# Prediction: the charge-transfer line of a donor with a wider orbital

An electron sits on a donor 150 Å below an oxide interface, and a gate field $F$ pulls it towards the interface. Near the critical field $F_c$ the donor state and the interface state cross, and the electron changes place. In a two-state model in thermal equilibrium, this transfer is smeared by two things: the tunnel coupling $t$ between the states, and the temperature $T$. Panel (a) shows the resulting line, and panel (b) tests two formulas that each keep only one cause.

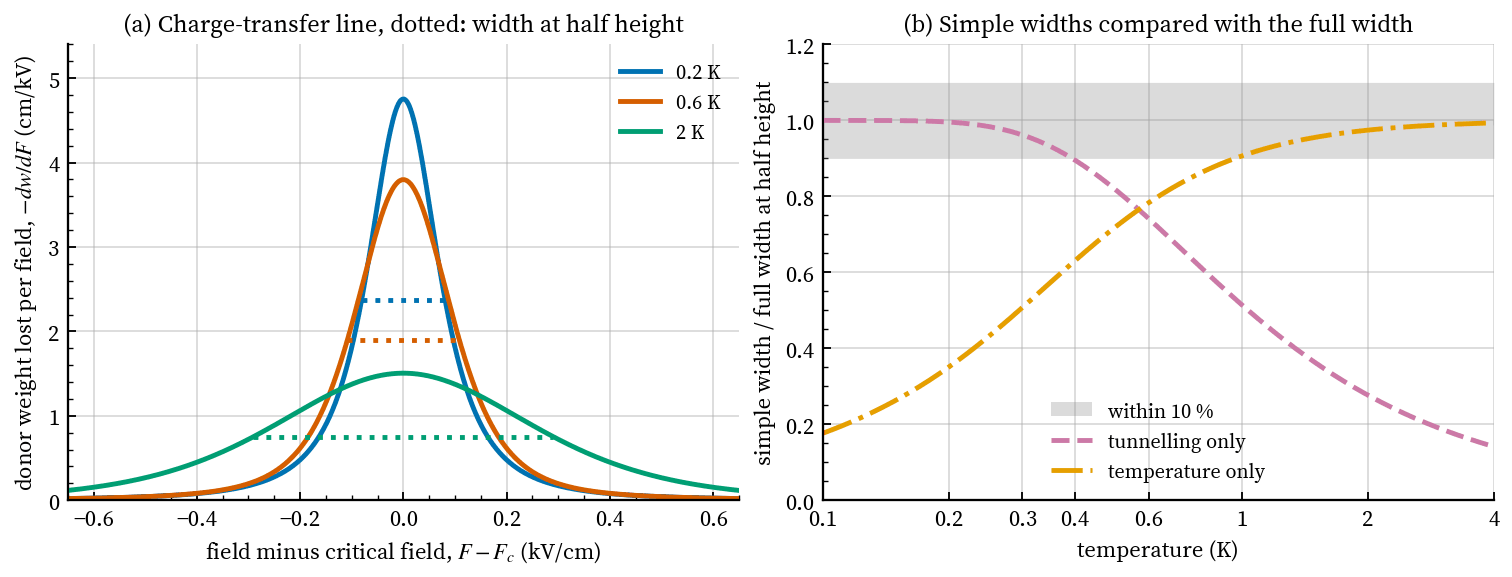

**The change.** Let the donor orbital reach further, with a decay radius of 22.8 Å instead of 20.7 Å. Depth and binding energy stay fixed, which is a freedom of the model: in a real donor, radius and binding energy are linked. The critical field then stays put, but $t$ rises from 0.0563 to 0.0960 meV. A radius 10 % larger gives a coupling 1.7 times as large, because tunnelling samples the orbital's exponential tail. The model's expression for $t$ is itself an estimate, so the argument below rests on the ratio of the two couplings.

**What panel (b) already contains.** The two simple widths at half height are

$$W_t = 3.07\,\frac{t}{s}, \qquad W_T = 3.53\,\frac{k_BT}{s},$$

where $k_B$ is Boltzmann's constant and $s = 1.074$ meV per kV/cm is the rate at which the field separates the two levels. The wider orbital leaves $s$ unchanged. The only energies left to compare are $k_BT$ and $t$, so both curves in panel (b) depend on the ratio $k_BT/t$ alone. On a logarithmic temperature axis, a larger $t$ must therefore slide the whole pattern to the right without changing its shape.

**Prediction for panel (b).** Follow the dashed curve to where it drops out of the grey band, just below 0.4 K, and the dash-dotted curve to where it enters, just below 1 K. Multiply both by 1.7:

| Formula good to 10 % | Drawn | Predicted | For any $t$ |
|---|---|---|---|
| tunnelling only | up to about 0.4 K | up to about 0.7 K | $k_BT \lesssim 0.6\,t$ |
| temperature only | from about 1 K | from about 1.7 K | $k_BT \gtrsim 1.5\,t$ |

The crossing of the two curves should move to nearly 1 K, and its height should not move at all. Read that height now: it is the sharpest test of the prediction.

The same height also helps in the gap between the two ranges. At the crossing the simple widths are equal, so combining them as $\sqrt{W_t^2 + W_T^2}$ multiplies the height by $\sqrt{2}$. Do this with your reading and the result lands back inside the grey band, this time above 1. The combined formula slightly overestimates the width, but it is good to 10 % across the gap, before and after the change.

**Prediction for panel (a).** The peak height is

$$\frac{s}{4t}\tanh\!\frac{t}{k_BT}.$$

At 0.2 K the hyperbolic tangent is practically 1, so the blue peak should fall by the full factor of 1.7, to about 2.8 cm/kV. Its dotted bar should grow by the same factor, since the area under the line is fixed: one electron leaves the donor, however gradually.

The orange peak should fall too, but only to about 2.7 cm/kV. The clear step between the blue and orange summits would almost close. With the stronger coupling, 0.6 K lies inside the range where tunnelling alone sets the width, and cooling further gains little sharpness.

The green curve should hardly react, its peak slipping from 1.5 to about 1.4 cm/kV. At 2 K the width is still mostly thermal, and a line measured there would say little about $t$. To learn the coupling from a width, one has to work on the left side of panel (b); to use the line as a thermometer, on the right.

A run of the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
